Fresh plots of a model reaction at 1000 K: classical motion over a saddle, through a channel that narrows towards products. I count forward crossings of a plane at position $s$, with $s=0$ at the saddle. Transition-state theory takes that one-way flow as the rate.

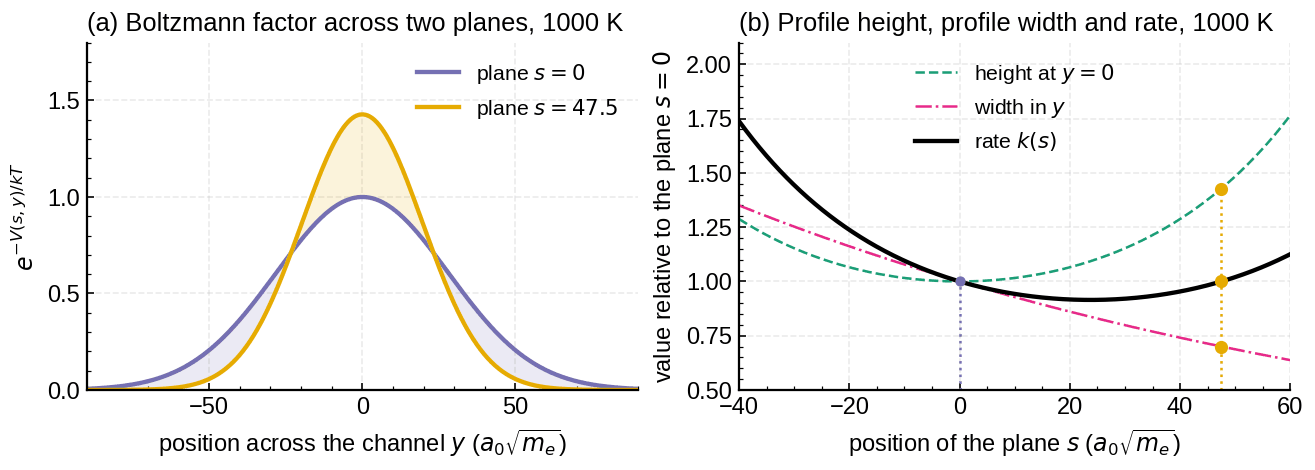

The two profiles in (a) look nothing alike, yet in (b) the black curve has the same height at the blue dot and at the yellow dot on it. Why should two such different planes pass the same traffic?

Idea: the thermal spread of velocities is the same on every plane, so only the number of systems there can differ. That number is proportional to the area under the profile in (a). If so, the yellow cap must have the same area as the two blue wings together.

Quick test with a ruler. Both profiles are Gaussians, so area goes as height times half-width, with the half-width taken at half the peak height.

- Blue: peak 1.00, half-width about 33.
- Yellow: peak about 1.43, so I measure at 0.71, which happens to be where the curves cross. Half-width about 23.

$$\frac{\text{yellow area}}{\text{blue area}}\approx\frac{1.43\times 23}{1.00\times 33}\approx 1.00$$

It works. Distances across the channel in (a) give the same ratio as the rate curve in (b). Past the saddle, the lower energy on the centre line raises the peak, while the steeper walls squeeze the profile. At the yellow plane the two effects cancel.

Between the dots they don't. The dashed green curve starts out flat at the saddle, but the pink one is already falling, so narrowing wins first and the black curve dips.

That dip is useful. Systems that cross, turn back and cross again are counted more than once, so the one-way flow can only overestimate the true reactive flow. The best of these planes is therefore the one with the lowest rate. I follow the black curve down to its lowest point and read off $s$: it isn't the top of the barrier, but a place halfway to the yellow plane.